# Diffusion ceiling of a tethered photoacid anion

A benzenesulfonate anion is bound to a hydroxystyrene chain in a model EUV resist. A strand of $N$ segments runs from the anion to a chain point held fixed. How far does the anion move in a time $t$?

**Answer.** With $M(t)=\langle|\mathbf r(t)-\mathbf r(0)|^2\rangle$,

$$M=2Nb^2\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{Nb^2}{3D}.$$

An untethered anion has $M=6Dt$.

## Premises and derivation

- The segment vectors are independent and Gaussian, with mean square length $b^2$.
- The temperature $T$ is constant. Motion is overdamped, and all friction sits on the anion. $D$ is its diffusion coefficient without the tether.
- The anion starts in equilibrium on its tether, and $\mathbf r$ is measured from the fixed end.

The tether's free energy is $3k_BTr^2/(2Nb^2)$, a spring of constant $3k_BT/(Nb^2)$. With friction $k_BT/D$, the position relaxes at the rate $1/\tau=3D/(Nb^2)$. Hence

$$\mathbf r(t)=\mathbf r(0)e^{-t/\tau}+\boldsymbol\xi,\qquad \langle\xi^2\rangle=6D\int_0^t e^{-2t'/\tau}dt'=Nb^2\left(1-e^{-2t/\tau}\right).$$

The noise $\boldsymbol\xi$ has zero mean and is independent of $\mathbf r(0)$. Since $\langle r(0)^2\rangle=Nb^2$,

$$M=Nb^2\left(1-e^{-t/\tau}\right)^2+Nb^2\left(1-e^{-2t/\tau}\right),$$

which simplifies to the answer.

## Dimensional analysis

$N$ and $b$ enter through $Nb^2$, and $T$ cancels at fixed $D$. The four quantities $M$, $D$, $t$ and $Nb^2$ contain two dimensions, so they form two groups:

$$\frac{M}{Nb^2}=f\!\left(\frac{Dt}{Nb^2}\right),\qquad f(y)=2\left(1-e^{-3y}\right).$$

## Limits and crossovers

Let $x=t/\tau=3Dt/(Nb^2)$.

| Regime | Reached by | $M$ with leading correction |
|---|---|---|
| Free, $x\ll1$ | small $t$ or $D$; large $N$ or $b$ | $6Dt-9D^2t^2/(Nb^2)$ |
| Ceiling, $x\gg1$ | large $t$ or $D$; small $N$ or $b$ | $2Nb^2-2Nb^2e^{-x}$ |

For small $N$, the ceiling regime includes $N=1$ if $b^2\ll3Dt$.

The local exponent is $p=x/(e^x-1)$ for $t$ and for $D$, $1-p$ for $N$, and $2(1-p)$ for $b$. As $x$ grows, $p$ runs from 1 to 0.

The two leading laws meet at $x=1$. With the other parameters held fixed, this gives

$$t_*=\frac{Nb^2}{3D},\quad D_*=\frac{Nb^2}{3t},\quad N_*=\frac{3Dt}{b^2},\quad b_*=\sqrt{\frac{3Dt}{N}}.$$

There $M$ is $1-1/e$ of either law. It lies one tenth below the free law at $x=0.215$ and one tenth below the ceiling at $x=\ln10$.

The full result follows the free law at small $x$, bends away from it around the crossing at $x=1$, and levels off at the ceiling. Plotted is $M/(Nb^2)$ against $x=t/\tau$ on logarithmic axes; in these scaled variables one curve holds for all $N$, $b$ and $D$.

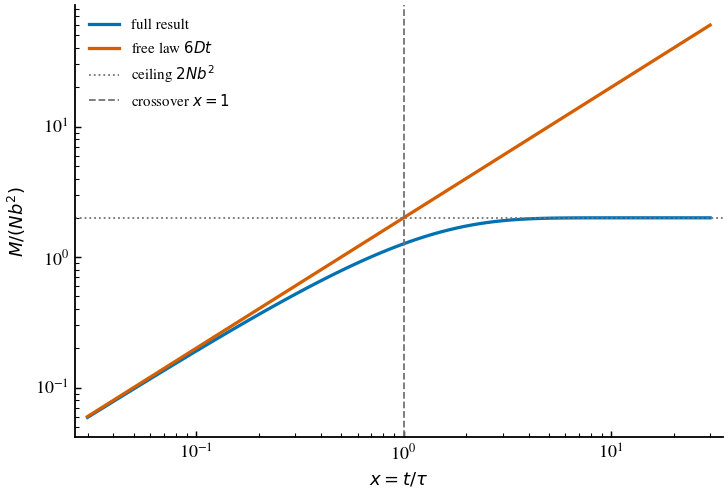

## Numbers for the model resist

Assumed parameters are $N=8$, $b=1.5$ nm and $D=1$ nm²/s. The bake lasts 60 s. Then $\tau=6$ s.

| $t$ (s) | Tethered $M$ (nm²) | Free $6Dt$ (nm²) |
|---|---|---|
| 0.600 | 3.43 | 3.60 |
| 6 | 22.8 | 36 |
| 60 | 36.0 | 360 |

At the end of the bake the root-mean-square displacement is 6.00 nm, against 19.0 nm without the tether. The relative distance of $M$ from its ceiling is 4.5 × 10⁻⁵.

For this bake time, the crossovers lie at $D_*=0.100$ nm²/s, $N_*=80$ and $b_*=4.74$ nm, each with the other parameters at their assumed values. The model anion is therefore on the ceiling side: a larger $D$ brings $M$ closer to $2Nb^2$, while a shorter strand lowers the ceiling itself.